\section*{Conversion of silane in a hot-wall tube with axial diffusion}

\subsection*{Problem}

Silane, diluted in hydrogen, flows through a hot-wall tube of length $L$ and inner radius $b$ and deposits silicon on the wall by
\begin{equation}
\mathrm{SiH_4}\rightarrow\mathrm{Si}+2\,\mathrm{H_2}.
\label{reaction}
\end{equation}
The loss at the wall is of first order in silane. Axial diffusion acts beside the flow, and both ends of the tube are closed to diffusion in the sense of Danckwerts.

\begin{enumerate}
\item[(a)] Derive the steady axial balance for silane. [5 marks]
\item[(b)] Derive the two boundary conditions. [5 marks]
\item[(c)] Solve for the concentration profile. [6 marks]
\item[(d)] Find the conversion $X$ as a function of the Peclet number $Pe=uL/D$ and the Damk\"ohler number $Da=kL/u$. [3 marks]
\item[(e)] Find the limits $Pe\to0$ and $Pe\to\infty$ at fixed $Da$, with the first correction to each. [6 marks]
\item[(f)] Prove that the unconverted fraction lies between these two limits for every finite $Pe>0$ and $Da>0$. [4 marks]
\item[(g)] Evaluate the conversion for a tube at 0.3 Torr with $Pe$ near 1. [6 marks]
\end{enumerate}

\subsection*{Premises and notation}

\begin{enumerate}
\item The state is steady, and temperature $T$ and pressure $p$ are uniform in the tube. The gas is ideal.
\item Silane is dilute: its inlet mole fraction $y$ is taken to the limit $y\to0$ in the flow equations. The extra gas made by reaction (\ref{reaction}) then leaves the total molar flow unchanged, so the gas velocity $u>0$ is constant along the tube. The diffusivity $D>0$ of silane in the carrier is constant too.
\item The velocity is uniform over the cross-section.
\item Silane is lost at the wall alone, at the molar rate $k_wC_w$ per unit wall area. Here $C_w$ is the silane concentration at the wall and $k_w>0$ is a constant with the dimension of a velocity.
\item Radial diffusion is fast enough for $C_w$ to be replaced by the cross-sectional mean $C(z)$. Part (a) finds the parameter that must be small for this.
\end{enumerate}

The axial coordinate $z$ runs from the inlet, $z=0$, to the outlet, $z=L$. The feed concentration is $C_0$. A prime denotes the derivative with respect to the axial coordinate in use.

\subsection*{(a) Axial balance}

The axial molar flux of silane is the sum of convection and diffusion,
\begin{equation}
N(z)=uC-D\frac{dC}{dz}.
\label{flux}
\end{equation}
A slice between $z$ and $z+dz$ has the cross-section $\pi b^2$ and the wall area $2\pi b\,dz$. In the steady state, what enters minus what leaves equals what the wall consumes:
\begin{equation}
\pi b^2\left[N(z)-N(z+dz)\right]=2\pi b\,dz\,k_wC .
\end{equation}
Division by $\pi b^2\,dz$ and the limit $dz\to0$ give
\begin{equation}
-\frac{dN}{dz}=kC,\qquad k=\frac{2k_w}{b}.
\label{rate}
\end{equation}
The constant $k$ is the wall loss expressed per unit gas volume. Insertion of (\ref{flux}) yields the axial balance
\begin{equation}
D\frac{d^2C}{dz^2}-u\frac{dC}{dz}-kC=0 .
\label{balance}
\end{equation}

The condition behind premise 5 follows from the radial problem. Let the axial terms supply silane at a rate $g$ per unit volume that does not depend on the radius $r$. Radial diffusion carries this supply to the wall, so that
\begin{equation}
\frac{D}{r}\frac{d}{dr}\left(r\frac{dC}{dr}\right)=-g .
\end{equation}
The solution that is regular on the axis and equals $C_w$ at $r=b$ is $C_w+g(b^2-r^2)/(4D)$. Its diffusive flux into the wall is $gb/2$. Equating this flux to $k_wC_w$ gives $g=2k_wC_w/b$, and therefore
\begin{equation}
C(r)=C_w\left[1+2\beta\left(1-\frac{r^2}{b^2}\right)\right],\qquad \beta=\frac{k_wb}{4D}.
\label{radial}
\end{equation}
The mean of $1-r^2/b^2$ over the circular cross-section is $1/2$. The mean concentration is thus $(1+\beta)C_w$, and premise 5 amounts to $\beta\ll1$.

\subsection*{(b) Boundary conditions}

Closed ends are obtained as a limit. Let the feed line, $z<0$, have the diffusivity $D_1>0$ and the exhaust line, $z>L$, the diffusivity $D_2>0$. Both lines carry the gas at the same velocity $u$ and have no reaction. Closing the ends means $D_1\to0$ and $D_2\to0$.

\emph{Inlet.} In the feed line $D_1C''-uC'=0$. The solution that tends to $C_0$ far upstream is
\begin{equation}
C=C_0+B\,e^{uz/D_1},\qquad z<0 .
\label{upstream}
\end{equation}
Its flux is $uC-D_1C'=uC_0$, because the two contributions of the exponential cancel. The plane $z=0$ neither stores nor consumes silane, so the flux is continuous there:
\begin{equation}
uC_0=uC(0^+)-D\,C'(0^+).
\label{inlet}
\end{equation}
This condition does not contain $D_1$ and therefore survives the limit $D_1\to0$. In that limit the exponential in (\ref{upstream}) vanishes at every $z<0$. The concentration is then $C_0$ up to the inlet plane and jumps there to $C(0^+)$.

\emph{Outlet.} In the exhaust line $D_2C''-uC'=0$, with the general solution $B_1+B_2e^{u(z-L)/D_2}$. A concentration that stays bounded far downstream requires $B_2=0$. The concentration in the exhaust line is therefore constant. For $D_2>0$ it is continuous at $z=L$ and so equals $C(L)$. Continuity of the flux then reads
\begin{equation}
uC(L)-D\,C'(L^-)=uC(L),
\end{equation}
and hence
\begin{equation}
C'(L^-)=0 .
\label{outlet}
\end{equation}
This holds for every $D_2>0$ and is retained in the limit $D_2\to0$. Equations (\ref{inlet}) and (\ref{outlet}) are the Danckwerts conditions.

\subsection*{(c) Concentration profile}

Let $x=z/L$ and $c=C/C_0$. Multiplying (\ref{balance}) by $L/(uC_0)$ gives
\begin{equation}
\frac{1}{Pe}\,c''-c'-Da\,c=0,\qquad 0<x<1,
\label{ode}
\end{equation}
and the boundary conditions become
\begin{equation}
c(0)-\frac{c'(0)}{Pe}=1,\qquad c'(1)=0 .
\label{bc}
\end{equation}
Here $c(0)$ denotes the value just inside the tube.

The trial function $e^{\lambda x}$ solves (\ref{ode}) if $\lambda^2/Pe-\lambda-Da=0$. The roots are
\begin{equation}
\lambda_\pm=\frac{Pe}{2}(1\pm a),\qquad a=\sqrt{1+\frac{4Da}{Pe}} .
\label{roots}
\end{equation}
Since $Da>0$, $a>1$ and the roots are distinct. The general solution is a combination of $e^{\lambda_+x}$ and $e^{\lambda_-x}$. The outlet condition $c'(1)=0$ fixes the ratio of the coefficients, and the solution takes the form
\begin{equation}
c(x)=K\left[\lambda_+e^{\lambda_++\lambda_-x}-\lambda_-e^{\lambda_-+\lambda_+x}\right].
\label{form}
\end{equation}
Indeed, its derivative is $K\lambda_+\lambda_-\left[e^{\lambda_++\lambda_-x}-e^{\lambda_-+\lambda_+x}\right]$, which vanishes at $x=1$.

The inlet condition fixes $K$. From (\ref{roots}), $\lambda_++\lambda_-=Pe$, so that
\begin{equation}
1-\frac{\lambda_-}{Pe}=\frac{\lambda_+}{Pe},\qquad
1-\frac{\lambda_+}{Pe}=\frac{\lambda_-}{Pe}.
\end{equation}
The operation $c-c'/Pe$ multiplies $e^{\lambda_-x}$ by the first of these factors and $e^{\lambda_+x}$ by the second. At $x=0$ this gives
\begin{equation}
\frac{K}{Pe}\left[\lambda_+^2e^{\lambda_+}-\lambda_-^2e^{\lambda_-}\right]=1 .
\label{K}
\end{equation}
With (\ref{roots}) the bracket in (\ref{K}) equals $\frac14Pe^2e^{Pe/2}\,\Delta$, where
\begin{equation}
\Delta=(1+a)^2e^{aPe/2}-(1-a)^2e^{-aPe/2}.
\label{Delta}
\end{equation}
Because $a>1$, one has $(1+a)^2>(1-a)^2$ and $e^{aPe/2}>e^{-aPe/2}$. Hence $\Delta>0$, and
\begin{equation}
K=\frac{4\,e^{-Pe/2}}{Pe\,\Delta}.
\end{equation}
The exponents in (\ref{form}) are
\begin{equation}
\lambda_\pm+\lambda_\mp x=\frac{Pe}{2}(1+x)\pm\frac{aPe}{2}(1-x).
\end{equation}
Substitution into (\ref{form}) gives the profile
\begin{equation}
c(x)=\frac{2e^{Pe\,x/2}}{\Delta}\left[(1+a)e^{aPe(1-x)/2}-(1-a)e^{-aPe(1-x)/2}\right].
\label{profile}
\end{equation}
Since $1-a<0$, both terms in the bracket are positive, and $c(x)>0$ throughout the tube.

\subsection*{(d) Conversion}

The conversion is the fraction of the silane feed that is consumed. The feed enters at the molar rate $\pi b^2uC_0$. By (\ref{outlet}) the outlet flux has no diffusive part, so silane leaves at the rate $\pi b^2uC(L)$. Hence $1-X=c(1)$. At $x=1$ the bracket in (\ref{profile}) is $(1+a)-(1-a)=2a$, and the result is
\begin{equation}
1-X=\frac{4a\,e^{Pe/2}}{(1+a)^2e^{aPe/2}-(1-a)^2e^{-aPe/2}},\qquad a=\sqrt{1+\frac{4Da}{Pe}} .
\label{main}
\end{equation}

A second form prepares the limits. Let $s=aPe/2$. Expanding the squares in (\ref{Delta}) gives
\begin{equation}
\Delta=2(1+a^2)\sinh s+4a\cosh s .
\end{equation}
Division of (\ref{main}) by $4a$ in numerator and denominator leaves the factor $(1+a^2)/(2a)$ before $\sinh s$. With $a=2s/Pe$ this factor equals $(1+a^2)Pe/(4s)$, and $(1+a^2)Pe/4=Da+Pe/2$. Therefore
\begin{equation}
1-X=\frac{e^{Pe/2}}{\cosh s+\left(Da+\frac{Pe}{2}\right)\frac{\sinh s}{s}},\qquad s^2=Da\,Pe+\frac{Pe^2}{4}.
\label{hyper}
\end{equation}

\subsection*{(e) Limits at fixed $Da$}

\emph{Strong axial mixing, $Pe\to0$.} By (\ref{hyper}), $s^2\to0$, so $\cosh s\to1$ and $(\sinh s)/s\to1$. Hence
\begin{equation}
\lim_{Pe\to0}(1-X)=\frac{1}{1+Da}.
\label{tank}
\end{equation}
This is the stirred tank: a vessel of uniform concentration $C$ obeys $u(C_0-C)=kLC$, which gives $C/C_0=1/(1+Da)$.

For the first correction, $s^2=Da\,Pe+O(Pe^2)$ gives $\cosh s=1+\frac12Da\,Pe+O(Pe^2)$ and $(\sinh s)/s=1+\frac16Da\,Pe+O(Pe^2)$. The denominator of (\ref{hyper}) becomes
\begin{equation}
1+Da+Pe\left(\frac{1+Da}{2}+\frac{Da^2}{6}\right)+O(Pe^2).
\end{equation}
The numerator is $1+\frac12Pe+O(Pe^2)$. In the quotient the terms $\frac12Pe$ cancel, and
\begin{equation}
1-X=\frac{1}{1+Da}\left[1-\frac{Da^2}{6(1+Da)}\,Pe+O(Pe^2)\right].
\label{smallPe}
\end{equation}

\emph{Weak axial mixing, $Pe\to\infty$.} Division of numerator and denominator of (\ref{main}) by $(1+a)^2e^{aPe/2}$ gives
\begin{equation}
1-X=\frac{4a}{(1+a)^2}\;\frac{e^{-(a-1)Pe/2}}{1-\left(\frac{a-1}{a+1}\right)^2e^{-aPe}} .
\label{large}
\end{equation}
From $a^2-1=4Da/Pe$ the exponent is
\begin{equation}
\frac{(a-1)Pe}{2}=\frac{2Da}{1+a}.
\end{equation}
As $Pe\to\infty$, $a\to1$. The first factor in (\ref{large}) and the denominator of the second both tend to 1, so
\begin{equation}
\lim_{Pe\to\infty}(1-X)=e^{-Da}.
\label{plug}
\end{equation}
This is plug flow: without diffusion (\ref{ode}) reads $c'=-Da\,c$ with $c(0)=1$, and $c(1)=e^{-Da}$.

For the first correction, $a=1+2Da/Pe+O(Pe^{-2})$, and the exponent $2Da/(1+a)$ equals $Da-Da^2/Pe+O(Pe^{-2})$. The first factor in (\ref{large}) is $1-[(a-1)/(a+1)]^2=1+O(Pe^{-2})$. Hence
\begin{equation}
1-X=e^{-Da}\left[1+\frac{Da^2}{Pe}+O(Pe^{-2})\right].
\label{largePe}
\end{equation}

\emph{Role of the fixed $Da$.} If $Pe$ is lowered by slowing the flow in a given tube, $Da=kL/u$ rises, and the product $Da\,Pe=kL^2/D=\Phi^2$ stays fixed. Then $s\to\Phi$ in (\ref{hyper}), the term $Da\,(\sinh s)/s$ dominates the denominator, and
\begin{equation}
1-X\simeq\frac{Pe}{\Phi\sinh\Phi}\to0 .
\label{slow}
\end{equation}
The stirred-tank value at finite $Da$ is reached when $D$ grows at fixed $u$, $L$ and $k$.

\subsection*{(f) Bounds at finite $Pe$}

Equation (\ref{ode}) can be written as
\begin{equation}
\left(e^{-Pe\,x}c'\right)'=Pe\,Da\,e^{-Pe\,x}c>0 .
\end{equation}
The function $e^{-Pe\,x}c'$ thus increases with $x$ and reaches zero at $x=1$. Consequently $c'<0$ for $x<1$: the concentration falls along the tube.

\emph{Upper bound.} Integration of (\ref{ode}) over the tube, with (\ref{bc}), gives the overall balance
\begin{equation}
X=1-c(1)=Da\int_0^1c\,dx .
\label{overall}
\end{equation}
Since $c$ decreases, the integral exceeds $c(1)$. Thus $1-c(1)>Da\,c(1)$, or $c(1)<1/(1+Da)$.

\emph{Lower bound.} Let $q=c-c'/Pe$ be the scaled flux. Then $q(0)=1$, $q(1)=c(1)$, and (\ref{ode}) reads $q'=-Da\,c$. Because $c'<0$ for $x<1$, $c<q$ there, so $q'>-Da\,q$. The function $q\,e^{Da\,x}$ therefore increases, and $c(1)\,e^{Da}>1$. Together,
\begin{equation}
e^{-Da}<1-X<\frac{1}{1+Da}.
\label{bounds}
\end{equation}
At equal $Da$, axial diffusion lowers the conversion below that of plug flow but leaves it above that of the stirred tank.

\subsection*{(g) Numerical illustration}

The tube has the radius $b=5$ cm and the length $L=50$ cm. It is held at $T=900$ K and $p=0.3$ Torr. The total feed is $Q_0=0.5$ cm$^3$/s, referred to $T_0=273.15$ K and $p_0=1$ atm, with a silane mole fraction $y=0.02$. Two model parameters are assumed: the diffusivity $D=2500$ cm$^2$/s at the stated temperature and pressure, and the wall rate constant $k_w=2$ cm/s. The results below are those of this model tube.

The total molar flow is the same in both reference states, so the ideal gas law gives
\begin{equation}
u=\frac{Q_0}{\pi b^2}\,\frac{p_0}{p}\,\frac{T}{T_0}=53.1\ \mathrm{cm/s}.
\end{equation}
Equation (\ref{rate}) gives $k=2k_w/b=0.800$ s$^{-1}$. The two dimensionless groups are
\begin{equation}
Pe=\frac{uL}{D}=1.06,\qquad Da=\frac{kL}{u}=0.753,
\end{equation}
and from them $a=1.96$ and $s=aPe/2=1.04$. Equation (\ref{main}) yields
\begin{equation}
1-X=0.545,\qquad X=0.455.
\end{equation}
At the same $Da$, plug flow has the conversion $1-e^{-Da}=0.529$ and the stirred tank $Da/(1+Da)=0.429$. The tube lies between them, as (\ref{bounds}) requires.

The plot below shows the conversion (\ref{main}) against $Pe$ at the fixed value $Da=0.753$ of this tube, as obtained by varying $D$ alone. The conversion rises from the stirred-tank value at small $Pe$ to the plug-flow value at large $Pe$. At $Pe=1.06$ the tube lies in the transition between the two, closer to the stirred tank.

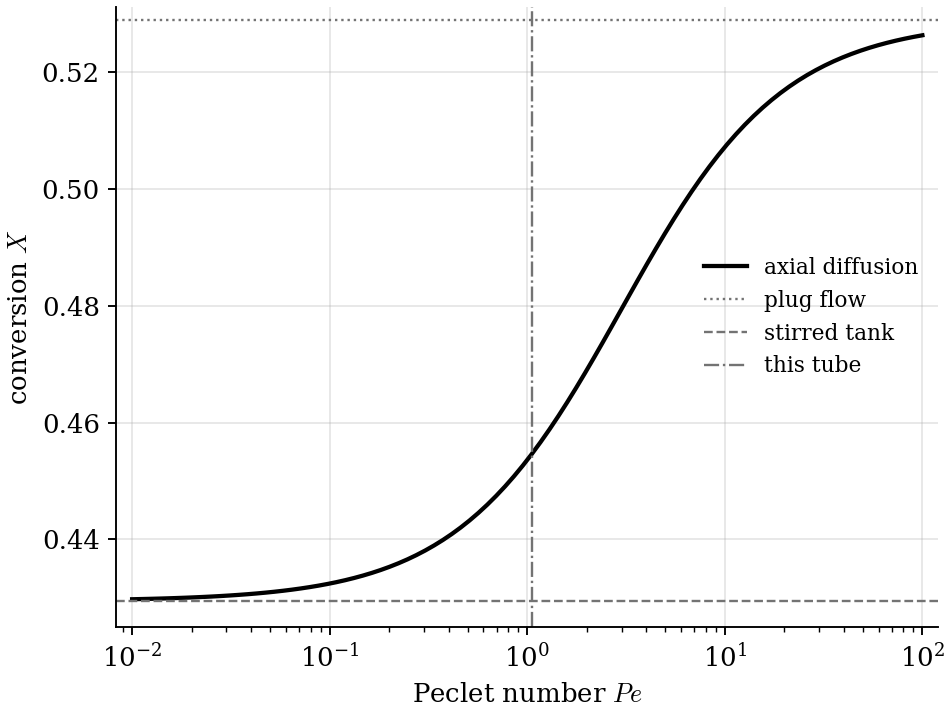

The profile (\ref{profile}) gives $c(0)=0.713$ just inside the inlet, so the concentration drops by 28.7 percent of the feed value at the inlet plane. The wall flux $k_wC$ at the inlet is 1.31 times that at the outlet. The mean of $c$ over the tube is 0.604, and $Da$ times this mean is 0.455, which reproduces $X$ as (\ref{overall}) demands.

Two premises can be checked with the same data. The radial parameter is $\beta=k_wb/(4D)=0.100 percent, so in the radial model of part (a) the mean and wall concentrations differ by less than one percent. Reaction (\ref{reaction}) adds one net mole of gas per mole of silane consumed, which raises the total molar flow along the tube by $yX=0.910$ percent.